\textbf{Student.} I put an electron on one site of a crystal chain and switch on a uniform field. The field pushes it one way, so its mean position must move. You claim that it does not?

\textbf{Lecturer.} I claim that the mean stays put while the width swells and shrinks periodically. Here are the premises. The chain is infinite, with sites $x_m=ma$ for integer $m$ and one orthonormal Wannier orbital per site. Position is diagonal in these orbitals, with values $ma$. Neighbouring sites are joined by the matrix element $-t$ with $t>0$, and there is one band, no scattering and no interaction between electrons. The electron has charge $-e$ and the field $F>0$ points along $+x$, so the potential energy is $+eFx$. I write $s$ for time. The amplitudes $c_m(s)$ then obey
\begin{equation}
i\hbar\frac{dc_m}{ds}=-t\,(c_{m+1}+c_{m-1})+eFa\,m\,c_m .
\label{eq:tdse}
\end{equation}
Define $\omega_B=eFa/\hbar$, $\theta=\omega_B s$ and $g=t/(eFa)$. Dividing by $eFa$ gives
\begin{equation}
i\frac{dc_m}{d\theta}=-g\,(c_{m+1}+c_{m-1})+m\,c_m ,\qquad c_m(0)=\delta_{mn},
\label{eq:scaled}
\end{equation}
where $n$ is the starting site.

\textbf{Student.} The natural next step is Bloch waves. But the term $m\,c_m$ breaks translation symmetry, so Bloch waves are not eigenstates.

\textbf{Lecturer.} I use them as an expansion, which needs no symmetry. Let $\varphi=ka$ and
\begin{equation}
C(\varphi,\theta)=\sum_m c_m(\theta)\,e^{-im\varphi},\qquad
c_m(\theta)=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,C(\varphi,\theta)\,e^{im\varphi}.
\label{eq:fourier}
\end{equation}
I look for solutions whose amplitudes fall off faster than any power of $1/|m|$, uniformly on bounded intervals of $\theta$. Then the sums may be shifted and differentiated term by term:
\begin{equation}
\sum_m c_{m\pm1}e^{-im\varphi}=e^{\pm i\varphi}C,\qquad
\sum_m m\,c_m e^{-im\varphi}=i\,\frac{\partial C}{\partial\varphi}.
\label{eq:rules}
\end{equation}
Multiplying \eqref{eq:scaled} by $e^{-im\varphi}$, summing over $m$ and dividing by $i$ yields
\begin{equation}
\frac{\partial C}{\partial\theta}-\frac{\partial C}{\partial\varphi}=2ig\cos\varphi\;C .
\label{eq:pde}
\end{equation}

\textbf{Student.} You have traded infinitely many ordinary equations for a partial differential equation. Is that progress?

\textbf{Lecturer.} It is, because this equation is of first order. Follow $C$ along the line $\varphi(\theta')=\varphi+\theta-\theta'$, which reaches the point $\varphi$ at $\theta'=\theta$. On it $d\varphi/d\theta'=-1$, so the left side of \eqref{eq:pde} is the total derivative of $C$ along the line:
\begin{equation}
\frac{dC}{d\theta'}=2ig\cos(\varphi+\theta-\theta')\,C .
\label{eq:char}
\end{equation}
This integrates to an exponential. With $u=\theta-\theta'$ its exponent contains
\begin{equation}
\int_0^{\theta}\cos(\varphi+u)\,du=\sin(\varphi+\theta)-\sin\varphi
=2\sin\frac{\theta}{2}\,\cos\!\Big(\varphi+\frac{\theta}{2}\Big).
\label{eq:integral}
\end{equation}
The line starts at $\varphi+\theta$, where $C$ has its initial value $C_0(\varphi+\theta)$. Hence
\begin{equation}
C(\varphi,\theta)=C_0(\varphi+\theta)\,e^{iz\cos(\varphi+\theta/2)},\qquad
z=4g\sin\frac{\theta}{2}=\frac{4t}{eFa}\sin\frac{\omega_B s}{2}.
\label{eq:C}
\end{equation}

\textbf{Student.} You assumed rapid decay in $m$ to get there. Perhaps the true solution spreads out and violates it.

\textbf{Lecturer.} For a start on site $n$ we have $C_0(\varphi)=e^{-in\varphi}$. Then \eqref{eq:C} is smooth and $2\pi$-periodic in $\varphi$, with derivatives of every order bounded on bounded intervals of $\theta$. Integrating \eqref{eq:fourier} by parts $r$ times bounds $|c_m|$ by a constant times $|m|^{-r}$, for every $r$. So the solution found lies in the assumed class, and reading the steps backwards shows that it solves \eqref{eq:scaled}.

\textbf{Student.} That proves existence. Could a second solution in the same class start from the same site?

\textbf{Lecturer.} Let $d_m$ be the difference of two such solutions, and write the right side of \eqref{eq:scaled} as $(hd)_m$. The matrix $h$ is real and symmetric, so $\sum_m d_m^*(hd)_m$ is real, the rapid decay allowing the sums to be rearranged. Therefore
\begin{equation}
\frac{d}{d\theta}\sum_m|d_m|^2=2\,\mathrm{Im}\sum_m d_m^*(hd)_m=0 .
\label{eq:unique}
\end{equation}
The difference starts at zero and stays there.

\textbf{Student.} Fine. Now I want amplitudes on sites, not a function of $\varphi$.

\textbf{Lecturer.} Use the Jacobi--Anger expansion, valid for real $z$ and $\alpha$:
\begin{equation}
e^{iz\cos\alpha}=\sum_{p=-\infty}^{\infty}i^{p}J_p(z)\,e^{-ip\alpha}.
\label{eq:ja}
\end{equation}
Put $\alpha=\varphi+\theta/2$ and multiply by $C_0(\varphi+\theta)=e^{-in(\varphi+\theta)}$. The coefficient of $e^{-im\varphi}$ comes from $p=m-n$, with the phase $-n\theta-(m-n)\theta/2=-(m+n)\theta/2$. The amplitude at $m$ after a start at $n$, which is the propagator, is
\begin{equation}
G_{mn}(s)=i^{\,m-n}J_{m-n}(z)\,e^{-i(m+n)\omega_B s/2}.
\label{eq:prop}
\end{equation}
For a start at $n=0$ the probabilities are
\begin{equation}
|c_m(s)|^2=J_m^2(z).
\label{eq:prob}
\end{equation}

\textbf{Student.} For $2\pi<\omega_B s<4\pi$, $z$ in \eqref{eq:C} is negative. Does something flip?

\textbf{Lecturer.} Not in the probabilities, because $J_m(-z)=(-1)^mJ_m(z)$ for integer $m$. At $s=2\pi/\omega_B$ we have $z=0$, and \eqref{eq:prop} reduces to $\delta_{mn}e^{-2\pi in}=\delta_{mn}$. The electron is back on its site.

\textbf{Student.} Now the mean position. By \eqref{eq:prob} the distribution is symmetric, since $J_{-m}^2=J_m^2$. I accept the algebra, but where did the force go?

\textbf{Lecturer.} Look at a general normalised start with smooth $C_0$, for which $\int|C_0|^2d\varphi/2\pi=1$. Its amplitudes evolve by \eqref{eq:C} as well. By Parseval's theorem and \eqref{eq:rules}, $\langle m\rangle$ is the integral of $C^*\,i\partial_\varphi C$ over $d\varphi/2\pi$. Differentiating \eqref{eq:C} and then shifting the integration variable by $\theta$ gives
\begin{equation}
\langle m\rangle_\theta=\langle m\rangle_0+\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,|C_0(\varphi)|^2\,
z\sin\!\Big(\varphi-\frac{\theta}{2}\Big).
\label{eq:mean}
\end{equation}
In the limit where $|C_0|^2$ concentrates at one phase $\varphi_0$, the displacement becomes
\begin{equation}
4g\sin\frac{\theta}{2}\,\sin\!\Big(\varphi_0-\frac{\theta}{2}\Big)
=2g\,\big[\cos(\varphi_0-\theta)-\cos\varphi_0\big].
\label{eq:packet}
\end{equation}
That is the Bloch oscillation you had in mind. For $\varphi_0=0$ the packet first moves towards negative $x$, along the force $-eF$. An electron on one site has $|C_0|^2=1$: all phases enter with equal weight, and the sine in \eqref{eq:mean} integrates to zero.

\textbf{Student.} Then energy bothers me. The electron spreads in a potential, yet its mean potential energy stays at zero. Does the hopping energy agree?

\textbf{Lecturer.} It does. The mean hopping energy is the average of $-2t\cos\varphi$ weighted by $|C|^2$. By \eqref{eq:C} that weight remains $1$, so this mean also stays at zero, and so does the total.

\textbf{Student.} And the width? I would rather not sum $m^2J_m^2$.

\textbf{Lecturer.} No sum is needed. For $n=0$, \eqref{eq:C} gives $i\partial_\varphi C=z\sin(\varphi+\theta/2)\,C$ with $|C|=1$. Parseval's theorem then yields
\begin{equation}
\langle m^2\rangle=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\Big|\frac{\partial C}{\partial\varphi}\Big|^2
=z^2\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\sin^2\!\Big(\varphi+\frac{\theta}{2}\Big)=\frac{z^2}{2}.
\label{eq:msq}
\end{equation}
With $x=ma$ and $z$ from \eqref{eq:C},
\begin{equation}
\langle x\rangle=0,\qquad
\langle x^2\rangle=\frac{a^2z^2}{2}=8\Big(\frac{t}{eF}\Big)^2\sin^2\frac{\omega_B s}{2}.
\label{eq:breath}
\end{equation}
This is the breathing mode. Its root-mean-square width peaks at $2\sqrt2\,t/(eF)$, half a period after the start.

\textbf{Student.} A packet in \eqref{eq:packet} oscillates with amplitude $2g$ sites, but your peak width is $2\sqrt2\,g$ sites. Is that a contradiction?

\textbf{Lecturer.} No. Amplitude is measured from the centre of an oscillation, whereas the width counts displacement from the starting site. Square the left side of \eqref{eq:packet} and average over $\varphi_0$: the result is $8g^2\sin^2(\theta/2)=z^2/2$, which is \eqref{eq:msq}.

\textbf{Student.} One more attack. As $F\to0$, the prefactor in \eqref{eq:breath} blows up.

\textbf{Lecturer.} At fixed $s$ the sine vanishes at the same rate. Since $\omega_B s/2=eFas/(2\hbar)$,
\begin{equation}
\lim_{F\to0}\langle x^2\rangle
=8\Big(\frac{t}{eF}\Big)^2\Big(\frac{eFas}{2\hbar}\Big)^2
=2\Big(\frac{tas}{\hbar}\Big)^2 .
\label{eq:ballistic}
\end{equation}
The width then grows in proportion to time, which is ballistic spreading. Because $|\sin y|\le|y|$, the width in the field never exceeds this ballistic width at the same $s$.

\textbf{Student.} Can I see this in something I could hold, such as an AlGaAs waveguide array with light fed into a single guide?

\textbf{Lecturer.} Take a model array with one mode per guide, no loss, a linear response and guides enough to count as an infinite row. Let $\zeta$ be the distance along the guides and $d$ their spacing. With the time factor $e^{-i\omega s}$, write the field in guide $m$ as $A_m(\zeta)e^{i\beta_0\zeta}$. Neighbours couple with strength $\kappa>0$, and the propagation constant is ramped as $\beta_0-\delta\,m$ with $\delta>0$. Coupled-mode theory then reads
\begin{equation}
i\frac{dA_m}{d\zeta}=-\kappa\,(A_{m+1}+A_{m-1})+\delta\,m\,A_m .
\label{eq:cmt}
\end{equation}

\textbf{Student.} That is \eqref{eq:tdse} divided by $\hbar$, with $s\to\zeta$, $t/\hbar\to\kappa$ and $eFa/\hbar\to\delta$. But there is no electron and no field.

\textbf{Lecturer.} The derivation used the equation and the initial condition, and both carry over. With unit power in guide $0$ at $\zeta=0$, the power fraction in guide $m$ and the root-mean-square width are
\begin{equation}
|A_m|^2=J_m^2(z),\qquad z=\frac{4\kappa}{\delta}\sin\frac{\delta\zeta}{2},\qquad
\sqrt{\langle x^2\rangle}=\frac{d\,|z|}{\sqrt2}.
\label{eq:optics}
\end{equation}

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} I assume $\kappa=1.2$ mm$^{-1}$, $\delta=0.9$ mm$^{-1}$ and $d=8$ $\mu$m, and look at $\zeta=2$ mm. Then $\delta\zeta=1.80$ and $z=4.18$. The power fractions, equal for $+m$ and $-m$, are
\begin{center}
\begin{tabular}{c|cccccc}
$|m|$ & 0 & 1 & 2 & 3 & 4 & 5\\ \hline
$J_m^2(z)$ & 0.144 & 0.017 & 0.100 & 0.189 & 0.094 & 0.024
\end{tabular}
\end{center}
Guides $+3$ and $-3$ each carry more power than the input guide. The root-mean-square width is 23.6 $\mu$m, against 27.2 $\mu$m at the same distance with $\delta=0$, from \eqref{eq:ballistic}. In the ramped array the width peaks at 30.2 $\mu$m after 3.49 mm. After 6.98 mm the model puts all the light back into guide $0$.

With the ramp the root-mean-square width swells and shrinks, whereas with $\delta=0$ it keeps growing in proportion to $\zeta$. Both widths are plotted against distance for $\kappa=1.2$ mm$^{-1}$ and $d=8$ $\mu$m, with $\delta=0.9$ mm$^{-1}$ in the ramped array. The two curves start out together, then the ramped one bends away below the straight line and returns to zero after a full period.

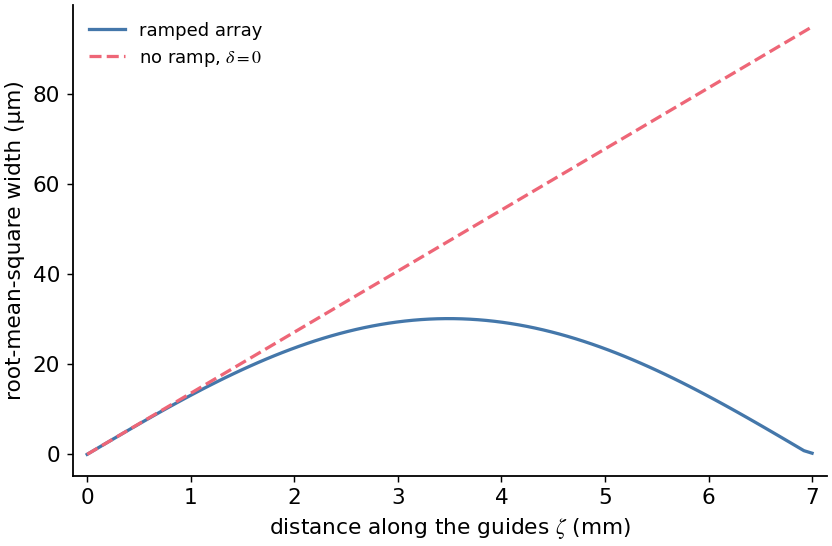

